\section*{Thermal correction to the electron magnetic moment}

\subsection*{Statement}

A slow electron in black-body radiation of temperature $T\ll m$ has, to first order in the fine-structure constant $\alpha$, the same charge $q=-e$ as in vacuum, the mass
\begin{equation}
m_T=m(1+\kappa),\qquad \kappa=\frac{\pi\alpha}{3}\left(\frac{T}{m}\right)^2,
\label{eq:mass}
\end{equation}
and the magnetic moment
\begin{equation}
\boldsymbol\mu=\frac{q}{2m_T}\,(1+a)\,\boldsymbol\sigma,\qquad a=a_0+\delta a .
\label{eq:moment}
\end{equation}
Here $\hbar=c=k_B=1$, $m$ is the electron mass in vacuum, $\boldsymbol\sigma$ is the vector of Pauli matrices, and $a_0=\alpha/2\pi$ is Schwinger's vacuum anomaly. The thermal part of the anomaly is
\begin{equation}
\delta a=-\frac{2}{3}\,\kappa=-\frac{2\pi\alpha}{9}\left(\frac{T}{m}\right)^2 .
\label{eq:result}
\end{equation}
The anomaly in \eqref{eq:moment} is referred to the magneton formed with the thermal mass $m_T$. With this convention $a=(\omega_s-\omega_c)/\omega_c$, where $\omega_s$ and $\omega_c$ are the spin-precession and cyclotron frequencies in a weak uniform magnetic field. The moment itself changes through both the anomaly and the mass, by the fraction
\begin{equation}
\frac{\delta\mu}{\mu}=\delta a-\kappa=-\frac{5\pi\alpha}{9}\left(\frac{T}{m}\right)^2 .
\label{eq:dmu}
\end{equation}
The wave-function factor and the vertex each contain a thermal term that diverges at small photon frequency. These terms cancel in the charge and in the moment.

\subsection*{Conventions and premises}

Electromagnetic units are Heaviside--Lorentz, so that $e^2=4\pi\alpha$. The metric is $(+,-,-,-)$, the Dirac matrices are in the standard representation, and a hat denotes contraction with them: $\hat p=\gamma^\mu p_\mu$. Free spinors are normalised by $\bar uu=2m$. Three-vectors are bold and refer to the rest frame of the radiation. The results hold under four premises.

\begin{enumerate}
\item The radiation is a homogeneous, isotropic, unpolarised gas of free photons with occupation number $n_B(\omega)=1/(e^{\omega/T}-1)$.
\item There are no thermal electrons or positrons. Their occupation numbers, which at zero chemical potential are smaller than $e^{-m/T}$, are set to zero. This is the use made of $T\ll m$.
\item The calculation is of first order in $\alpha$ and of first order in a static external potential $A^\mu$. The vacuum parts of the diagrams are renormalised on the mass shell and supply $m$, $q$ and $a_0$. At this order the thermal parts add to them, so the vacuum parts are left aside until Step 7.
\item Charge and moment are defined by the terms of order zero and one in the three-momenta of the elastic matrix element of the current. Thermal photons with frequency below a cutoff $\lambda$ are omitted. The expansions in $\alpha$ and in the momenta are made at fixed $\lambda$, and the limit $\lambda\to0$ is taken last.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1. Thermal Feynman rules.}
The photon propagator is the thermal average of the time-ordered product of two fields. The average $n_B$ of the number operator of each mode adds a term on the light cone to the vacuum propagator. In Feynman gauge,
\begin{equation}
D_{\rho\nu}(k)=-g_{\rho\nu}\left[\frac{i}{k^2+i0}+2\pi\,n_B(|k^0|)\,\delta(k^2)\right].
\label{eq:photon}
\end{equation}
The one-loop self-energy and vertex diagrams each have one internal photon line, so their thermal parts follow from the second term of \eqref{eq:photon}. The vacuum-polarisation loop consists of electron lines and has no thermal part, by premise 2.

All thermal loop integrals then have the form
\begin{equation}
\begin{aligned}
\langle f\rangle&\equiv e^2\int\frac{d^4k}{(2\pi)^3}\,n_B(|k^0|)\,\delta(k^2)\,f(k)\\
&=\frac{2\alpha}{\pi}\int_\lambda^\infty d\omega\,\omega\,n_B(\omega)\int\frac{d\Omega}{4\pi}\,\frac{f(k)+f(-k)}{2}.
\end{aligned}
\label{eq:bracket}
\end{equation}
In the second line $k^\mu=\omega\,\ell^\mu$, with $\ell^\mu=(1,\mathbf n)$ and $\mathbf n$ a unit vector. That line follows from $\delta(k^2)=[\delta(k^0-\omega)+\delta(k^0+\omega)]/2\omega$, where $\omega=|\mathbf k|$, after $\mathbf k$ is reversed in the negative-frequency term. By \eqref{eq:bracket}, the bracket of a function odd in $k$ vanishes. The angular averages needed below, marked by a bar, are
\begin{equation}
\overline{n^i}=0,\qquad \overline{n^in^j}=\tfrac13\,\delta^{ij}.
\label{eq:angles}
\end{equation}

Two frequency integrals occur. Expanding $n_B$ in powers of $e^{-\omega/T}$ and integrating term by term gives $\int_0^\infty\omega\,n_B\,d\omega=T^2\sum_{j\ge1}j^{-2}=\pi^2T^2/6$, and hence
\begin{equation}
\langle1\rangle\to\frac{\pi\alpha T^2}{3}=\kappa m^2\qquad(\lambda\to0).
\label{eq:one}
\end{equation}
Since $\omega\,n_B<T$, the bracket $\langle1\rangle$ differs from this limit by less than $2\alpha T\lambda/\pi$, and it is written $\kappa m^2$ from here on. The second integral is
\begin{equation}
J=\left\langle\frac1{\omega^2}\right\rangle=\frac{2\alpha}{\pi}\int_\lambda^\infty\frac{d\omega}{\omega}\,n_B(\omega).
\label{eq:J}
\end{equation}
Because $n_B$ behaves as $T/\omega$ at small $\omega$, $J$ diverges as $2\alpha T/(\pi\lambda)$ when $\lambda\to0$.

An electron line contributes $iS(p)$, with $S(p)=(\hat p+m)/(p^2-m^2)$, and a vertex contributes $-iq\gamma^\mu$. Write the self-energy insertion as $-i\Sigma$ and the corrected vertex as $-iq(\gamma^\mu+\Lambda^\mu)$. The numerical factors are $(-iq)^2\,i\,(-1)=ie^2$ for $-i\Sigma$ and $(-iq)^2\,i^2\,(-1)=-e^2$ for $\Lambda^\mu$, where the factor $-1$ comes from $-g_{\rho\nu}$. The thermal parts are therefore
\begin{equation}
\Sigma(p)=-\left\langle\gamma^\rho S(p+k)\gamma_\rho\right\rangle,
\label{eq:Sigma}
\end{equation}
\begin{equation}
\Lambda^\mu(p',p)=-\left\langle\gamma^\rho S(p'+k)\,\gamma^\mu S(p+k)\gamma_\rho\right\rangle .
\label{eq:Lambda}
\end{equation}
On the mass shell $(p+k)^2-m^2=2p\cdot k$, and $|p\cdot k|\ge\lambda(p^0-|\mathbf p|)>0$. The denominators do not vanish, so they need no $i0$.

\paragraph{Step 2. Mass, spinors and wave-function factor.}
Put $\Delta=p^2-m^2$. The contractions $\gamma^\rho\gamma_\rho=4$ and $\gamma^\rho\hat p\,\gamma_\rho=-2\hat p$, together with $k^2=0$, turn \eqref{eq:Sigma} into
\begin{equation}
\Sigma(p)=\left\langle\frac{2\hat p+2\hat k-4m}{\Delta+2p\cdot k}\right\rangle .
\end{equation}
Near the mass shell the reciprocal of the denominator is $1/(2p\cdot k)-\Delta/(2p\cdot k)^2+O(\Delta^2)$. The first of these terms is odd in $k$ and survives with $2\hat k$ in the numerator. The second is even and survives with $2\hat p-4m$. Thus
\begin{equation}
\Sigma(p)=\hat K-\frac{\Delta}{2}\,L\,(\hat p-2m)+O(\Delta^2),
\label{eq:Sigma2}
\end{equation}
where
\begin{equation}
K^\mu(p)=\left\langle\frac{k^\mu}{p\cdot k}\right\rangle,\qquad L(p)=\left\langle\frac{1}{(p\cdot k)^2}\right\rangle .
\label{eq:KL}
\end{equation}
Contracting $K^\mu$ with $p_\mu$ removes the denominator, so that
\begin{equation}
p\cdot K=\langle1\rangle=\kappa m^2 .
\label{eq:pK}
\end{equation}

The corrected electron propagator is $iG$, with $G=(\hat p-m-\Sigma)^{-1}$. Absorb $K$ into the shifted momentum $P^\mu=p^\mu-K^\mu$, and expand to first order in the other term of \eqref{eq:Sigma2}:
\begin{equation}
G=\frac{\hat P+m}{P^2-m^2}-\frac{L}{2\Delta}\,(\hat p+m)(\hat p-2m)(\hat p+m)+\dots
\label{eq:G}
\end{equation}
The dots stand for the $O(\Delta^2)$ part of $\Sigma$ between two free propagators, which has no pole. By \eqref{eq:pK}, $P^2-m^2=p^2-m^2-2\kappa m^2$ to first order in $\alpha$. The pole therefore lies at the energy
\begin{equation}
E=\sqrt{\mathbf p^2+m_T^2},\qquad m_T^2=m^2(1+2\kappa).
\label{eq:dispersion}
\end{equation}
Taking the square root to first order in $\kappa$ proves \eqref{eq:mass}. The same $m_T$ is the rest energy and the mass in the kinetic energy $\mathbf p^2/2m_T$.

For the second term of \eqref{eq:G}, use $\hat p^2=m^2+\Delta$. It gives $(\hat p+m)(\hat p-2m)=\Delta-m(\hat p+m)$ and $(\hat p+m)^2=2m(\hat p+m)+\Delta$, and so
\begin{equation}
(\hat p+m)(\hat p-2m)(\hat p+m)=-2m^2(\hat p+m)+\Delta\,\hat p .
\end{equation}
The singular part of that term is thus $m^2L\,(\hat p+m)/\Delta$. It is already of order $\alpha$, so $\hat p$ may be replaced in it by $\hat P$, and $\Delta$ by $p^2-m_T^2$. At the pole $P^2=m^2$, and $\hat P+m$ is the spin sum of free spinors of momentum $P$. Near the pole, then,
\begin{equation}
G\simeq\frac{Z}{2E}\,\frac{\sum_s u_s(P)\,\bar u_s(P)}{p^0-E},\qquad Z=1+m^2L(p).
\label{eq:pole}
\end{equation}

By the reduction formula, which applies to a simple pole, an external electron line carries the factor $\sqrt{Z/2E}\;u(P)$. A static potential transfers a momentum $\mathbf Q=\mathbf p'-\mathbf p$ and no energy, so $E'=E$. The matrix element of the interaction energy is $j^\mu A_\mu(\mathbf Q)$, where $A_\mu(\mathbf Q)$ is the amplitude of $e^{i\mathbf Q\cdot\mathbf x}$ in the potential and
\begin{equation}
j^\mu=\frac{q\sqrt{ZZ'}}{2E}\;\bar u(P')\left(\gamma^\mu+\Lambda^\mu\right)u(P).
\label{eq:current}
\end{equation}
Primes mark the quantities of the outgoing electron. The self-energy enters \eqref{eq:current} in three places: the energy $E$, the argument $P$ of the spinors, and the factor $Z$.

\paragraph{Step 3. The vertex.}
Since $\Lambda^\mu$ is of order $\alpha$, it is evaluated between free spinors with $p^2=p'^2=m^2$. The Dirac equation gives $(\hat p+m)\gamma_\rho\,u(p)=2p_\rho\,u(p)$ and $\bar u(p')\,\gamma^\rho(\hat p'+m)=2p'^\rho\,\bar u(p')$. Between these spinors \eqref{eq:Lambda} becomes
\begin{equation}
\Lambda^\mu=-\left\langle\frac{(2p'^\rho+\gamma^\rho\hat k)\,\gamma^\mu\,(2p_\rho+\hat k\gamma_\rho)}{4\,(p\cdot k)(p'\cdot k)}\right\rangle .
\end{equation}
The denominator is even in $k$, so the terms of the numerator that are linear in $k$ drop out. The term without $k$ is $4\,p\cdot p'\,\gamma^\mu$. In the quadratic term, $k^2=0$ implies $\hat k\gamma^\mu\hat k=2k^\mu\hat k$, and hence $\gamma^\rho\hat k\gamma^\mu\hat k\gamma_\rho=-4k^\mu\hat k$. The result, obtained without any expansion in $\omega/m$, is
\begin{equation}
\Lambda^\mu=-\left\langle\frac{p\cdot p'}{(p\cdot k)(p'\cdot k)}\right\rangle\gamma^\mu+\left\langle\frac{k^\mu\hat k}{(p\cdot k)(p'\cdot k)}\right\rangle .
\label{eq:Lambda2}
\end{equation}

\paragraph{Step 4. Cancellation of the infrared terms.}
The integrands of $L$ and of the first term of \eqref{eq:Lambda2} are proportional to $1/\omega^2$, so both brackets are multiples of the divergent integral $J$. Both multiply $\gamma^\mu$ in \eqref{eq:current}. Collecting them, with $\sqrt{ZZ'}=1+\tfrac12m^2[L(p)+L(p')]$, gives
\begin{equation}
j^\mu=\frac{q}{2E}\left[(1+C)\,\bar u(P')\gamma^\mu u(P)+V^\mu\right],
\label{eq:current2}
\end{equation}
where
\begin{equation}
V^\mu=\left\langle\frac{k^\mu\,\bar u(p')\,\hat k\,u(p)}{(p\cdot k)(p'\cdot k)}\right\rangle
\label{eq:V}
\end{equation}
and
\begin{equation}
C=\left\langle\frac{m^2}{2(p\cdot k)^2}+\frac{m^2}{2(p'\cdot k)^2}-\frac{p\cdot p'}{(p\cdot k)(p'\cdot k)}\right\rangle .
\end{equation}
For an electron at rest the wave-function factors contribute $+J$ to $C$ and the vertex contributes $-J$. For general momenta, $p^2=p'^2=m^2$ makes the integrand a square:
\begin{equation}
C=\tfrac12\left\langle d^\mu d_\mu\right\rangle,\qquad d^\mu=\frac{p^\mu}{p\cdot k}-\frac{p'^\mu}{p'\cdot k}.
\label{eq:C}
\end{equation}
The vector $d^\mu$ vanishes at $p'=p$ and is of first order in $\mathbf Q$, so $C$ is of second order. By premise 4 it contributes neither to the charge nor to the moment.

The remaining thermal terms are $K^\mu$ and $V^\mu$. Their integrands do not depend on $\omega$, so each is $\kappa m^2$ times an angular average and stays finite as $\lambda\to0$.

\paragraph{Step 5. The charge.}
Set $p'=p$, with the same spin state on both sides. Then $C=0$, and $\bar u(P)\gamma^\mu u(P)=2P^\mu=2\,(p^\mu-K^\mu)$. In \eqref{eq:V} the relation $\bar u(p)\,\hat k\,u(p)=2p\cdot k$ cancels one factor of the denominator and leaves $V^\mu=2\langle k^\mu/(p\cdot k)\rangle$, which is twice $K^\mu$. The two thermal terms in \eqref{eq:current2} cancel:
\begin{equation}
j^\mu=q\,\frac{p^\mu}{E}=q\left(1,\frac{\partial E}{\partial\mathbf p}\right).
\label{eq:charge}
\end{equation}
The charge is $q$ at every momentum, and the current is $q$ times the group velocity that follows from \eqref{eq:dispersion}. The radiation does not renormalise the charge.

\paragraph{Step 6. The current of a slow electron.}
Keep the terms of order zero and one in $\mathbf p$ and $\mathbf p'$. Then $E=m_T$. Inside a bracket $p\cdot k=\omega(m-\mathbf p\cdot\mathbf n)$, so that
\begin{equation}
\frac{1}{p\cdot k}=\frac{1}{\omega m}\left(1+\frac{\mathbf p\cdot\mathbf n}{m}\right).
\label{eq:denominator}
\end{equation}
Inserting this into \eqref{eq:KL} and using \eqref{eq:angles} and \eqref{eq:one} gives $K^0=\kappa m$ and $\mathbf K=\kappa\,\mathbf p/3$. The shifted momentum is
\begin{equation}
P^0=m_T-\kappa m=m,\qquad \mathbf P=\left(1-\frac{\kappa}{3}\right)\mathbf p .
\label{eq:P}
\end{equation}

To the same order a free spinor has the upper components $\sqrt{2m}\,\chi$ and the lower components $\sqrt{2m}\,(\boldsymbol\sigma\cdot\mathbf p/2m)\chi$, where $\chi$ is a normalised Pauli spinor. From here on, matrix elements are written as operators between $\chi'^\dagger$ and $\chi$. With $\sigma^i\sigma^j=\delta^{ij}+i\epsilon^{ijk}\sigma^k$,
\begin{equation}
\begin{aligned}
\bar u(p')\gamma^0u(p)&=2m,\\
\bar u(p')\boldsymbol\gamma\,u(p)&=\boldsymbol\sigma\,(\boldsymbol\sigma\cdot\mathbf p)+(\boldsymbol\sigma\cdot\mathbf p')\,\boldsymbol\sigma=\boldsymbol\Pi+i\boldsymbol\sigma\times\mathbf Q,
\end{aligned}
\label{eq:bilinears}
\end{equation}
where $\boldsymbol\Pi=\mathbf p+\mathbf p'$. The term $\boldsymbol\Pi$ is the convection current and the term $i\boldsymbol\sigma\times\mathbf Q$ is the spin current. For the shifted momenta \eqref{eq:P} the time component is unchanged, while the space components are rescaled:
\begin{equation}
\bar u(P')\gamma^0u(P)=2m,\qquad \bar u(P')\boldsymbol\gamma\,u(P)=\left(1-\frac{\kappa}{3}\right)\left(\boldsymbol\Pi+i\boldsymbol\sigma\times\mathbf Q\right).
\label{eq:tree}
\end{equation}

In the vertex term \eqref{eq:V}, equation \eqref{eq:bilinears} gives $\bar u(p')\,\hat k\,u(p)=\omega\,[2m-\mathbf n\cdot(\boldsymbol\Pi+i\boldsymbol\sigma\times\mathbf Q)]$. By \eqref{eq:denominator} the two denominators supply the factor $(1+\boldsymbol\Pi\cdot\mathbf n/m)/(\omega m)^2$. Multiplying these to first order,
\begin{equation}
V^\mu=\kappa\int\frac{d\Omega}{4\pi}\;\ell^\mu\left[2m+\mathbf n\cdot\left(\boldsymbol\Pi-i\boldsymbol\sigma\times\mathbf Q\right)\right].
\end{equation}
The averages \eqref{eq:angles} then give
\begin{equation}
V^0=2\kappa m,\qquad \mathbf V=\frac{\kappa}{3}\left(\boldsymbol\Pi-i\boldsymbol\sigma\times\mathbf Q\right).
\label{eq:V2}
\end{equation}

Insert \eqref{eq:tree} and \eqref{eq:V2} into \eqref{eq:current2}. The time component is $j^0=q\,m(1+\kappa)/m_T=q$, in agreement with \eqref{eq:charge}. In the convection current the spinor correction $-\kappa/3$ and the vertex correction $+\kappa/3$ cancel. In the spin current both corrections equal $-\kappa/3$, and they add:
\begin{equation}
\mathbf j=\frac{q}{2m_T}\left[\boldsymbol\Pi+\left(1-\frac{2\kappa}{3}\right)i\boldsymbol\sigma\times\mathbf Q\right].
\label{eq:slow}
\end{equation}

\paragraph{Step 7. The magnetic moment.}
The vacuum vertex adds $a_0$ to the coefficient of $i\boldsymbol\sigma\times\mathbf Q$ in \eqref{eq:slow}. The magnetic field has the Fourier amplitude $\mathbf B=i\mathbf Q\times\mathbf A$, so that $(i\boldsymbol\sigma\times\mathbf Q)\cdot\mathbf A=\boldsymbol\sigma\cdot\mathbf B$. The interaction $j^0A^0-\mathbf j\cdot\mathbf A$ is therefore the matrix element, to first order in the potential, of the Hamiltonian
\begin{equation}
H=m_T+\frac{(\mathbf p-q\mathbf A)^2}{2m_T}+qA^0-\frac{q}{2m_T}\left(1+a_0-\frac{2\kappa}{3}\right)\boldsymbol\sigma\cdot\mathbf B .
\label{eq:H}
\end{equation}
Its last term is $-\boldsymbol\mu\cdot\mathbf B$, with $\boldsymbol\mu$ given by \eqref{eq:moment} and $\delta a=-2\kappa/3$. This proves \eqref{eq:result}. Expanding $1/m_T=(1-\kappa)/m$ in the moment gives $\delta\mu/\mu=-2\kappa/3-\kappa=-5\kappa/3$, which is \eqref{eq:dmu}.

In a uniform field of magnitude $B$, the Heisenberg equations of \eqref{eq:H} make the velocity and the spin rotate about the field at the frequencies
\begin{equation}
\omega_c=\frac{eB}{m_T},\qquad \omega_s=(1+a)\,\frac{eB}{m_T}.
\end{equation}
Hence $a=(\omega_s-\omega_c)/\omega_c$, as stated. With $\omega_0=eB/m$, the thermal shifts to first order in $\alpha$ are
\begin{equation}
\delta\omega_c=-\kappa\,\omega_0,\qquad \delta\omega_s=-\frac{5\kappa}{3}\,\omega_0,\qquad \delta(\omega_s-\omega_c)=\delta a\;\omega_0 .
\label{eq:shifts}
\end{equation}

\paragraph{Step 8. Independence of the unphysical polarisations.}
The thermal term of \eqref{eq:photon} contains four polarisations. To assign the occupation $n_B$ to the two transverse ones alone, replace $-g^{\rho\nu}$ in that term by $\sum_\epsilon\epsilon^\rho\epsilon^\nu$. Here $\epsilon^\mu=(0,\boldsymbol\epsilon)$ runs over two real orthogonal vectors with $\epsilon^2=-1$ and $\epsilon\cdot k=0$. Since $\hat\epsilon\,(\hat p+\hat k+m)\,\hat\epsilon=\hat p+\hat k-m+2(\epsilon\cdot p)\,\hat\epsilon$, the expansion of Step 2 now gives
\begin{equation}
\Sigma=\hat K-\frac{\Delta}{2}\left\langle\frac{\hat p-m+\sum_\epsilon(\epsilon\cdot p)\,\hat\epsilon}{(p\cdot k)^2}\right\rangle+O(\Delta^2).
\end{equation}
The vector $K$ is the same as before, and so are $P$ and $m_T$. Between two free propagators the term with $\hat p-m$ has no pole. For the other term, $(\hat p+m)\,\hat\epsilon\,(\hat p+m)=2(\epsilon\cdot p)(\hat p+m)-\Delta\,\hat\epsilon$, which yields
\begin{equation}
Z=1-\left\langle\frac{\sum_\epsilon(\epsilon\cdot p)^2}{(p\cdot k)^2}\right\rangle .
\end{equation}
The numerator of the vertex becomes $\sum_\epsilon(2\epsilon\cdot p'+\hat\epsilon\hat k)\,\gamma^\mu\,(2\epsilon\cdot p+\hat k\hat\epsilon)$, with a plus sign before the bracket. Keeping its even part and using $\hat\epsilon\hat k\hat\epsilon=\hat k$,
\begin{equation}
\Lambda^\mu=\left\langle\frac{\sum_\epsilon(\epsilon\cdot p)(\epsilon\cdot p')\,\gamma^\mu+k^\mu\hat k}{(p\cdot k)(p'\cdot k)}\right\rangle .
\end{equation}
The current again has the form \eqref{eq:current2}, with the same $V^\mu$ and with $C=-\tfrac12\langle\sum_\epsilon(\epsilon\cdot d)^2\rangle$. The definition of $d^\mu$ implies $d\cdot k=0$, that is, $d^0=\mathbf d\cdot\mathbf n$. Therefore $\sum_\epsilon(\epsilon\cdot d)^2=\mathbf d^2-(\mathbf d\cdot\mathbf n)^2=-d^\mu d_\mu$, and $C$ coincides with \eqref{eq:C}. The transverse photons thus account for the whole thermal correction.

\subsection*{Numerical illustration}

Take an electron in black-body radiation at $T=300$~K, and restore $k_B$ and $c$. The thermal energy is $k_BT=25.9$~meV and the rest energy is $mc^2=5.11 \times 10^{5}$~eV, so that $k_BT/mc^2=5.06 \times 10^{-8}$. The occupation numbers set to zero in premise 2 are smaller than $e^{-x}$ with $x=1.98 \times 10^{7}$.

Equation \eqref{eq:mass} gives $\kappa=1.96 \times 10^{-17}$, which raises the rest energy by $9.99 \times 10^{-12}$~eV. By \eqref{eq:result} the thermal part of the anomaly is
\begin{equation}
\delta a=-1.30 \times 10^{-17}.
\end{equation}
Its magnitude is $1.12 \times 10^{-14}$ times the Schwinger term $a_0=0.00116$. By \eqref{eq:dmu} the magnetic moment changes by the fraction $\delta\mu/\mu=-3.26 \times 10^{-17}$.

In a field $B=1$~T the reference frequency is $\omega_0/2\pi=2.80 \times 10^{10}$~Hz. The shifts \eqref{eq:shifts}, which are of first order in the field, are then $-5.47 \times 10^{-7}$~Hz for the cyclotron frequency, $-9.12 \times 10^{-7}$~Hz for the spin-precession frequency, and $-3.65 \times 10^{-7}$~Hz for their difference $(\omega_s-\omega_c)/2\pi$.

Compared with the cyclotron frequency, the spin-precession frequency is lowered $5/3$ times as much, as the plot of the shifts \eqref{eq:shifts} against temperature at $B=1$~T shows. The cyclotron shift comes from the thermal mass alone, and the gap between the two, drawn as a third curve, is due to the thermal anomaly $\delta a$. All three shifts are negative and grow in magnitude as $T^2$; the vertical line marks the example at $T=300$~K.

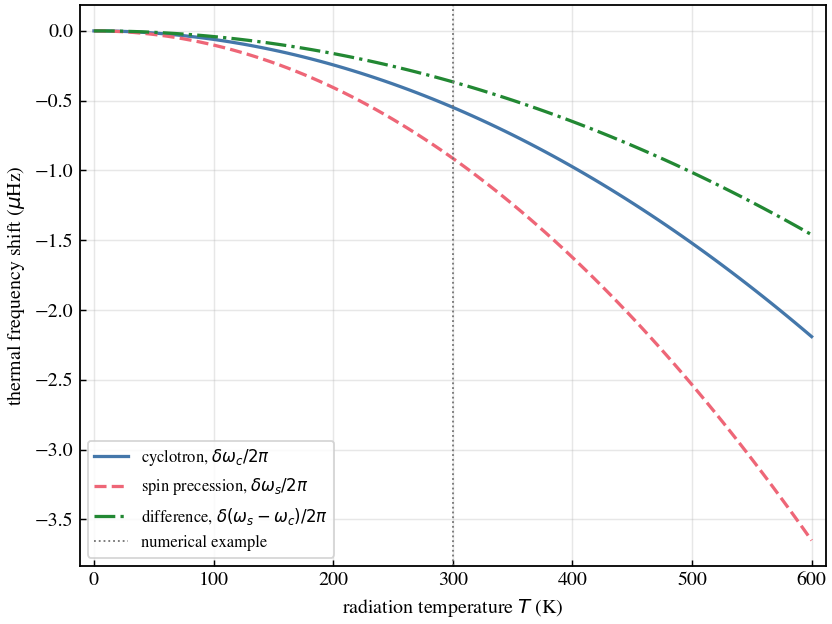

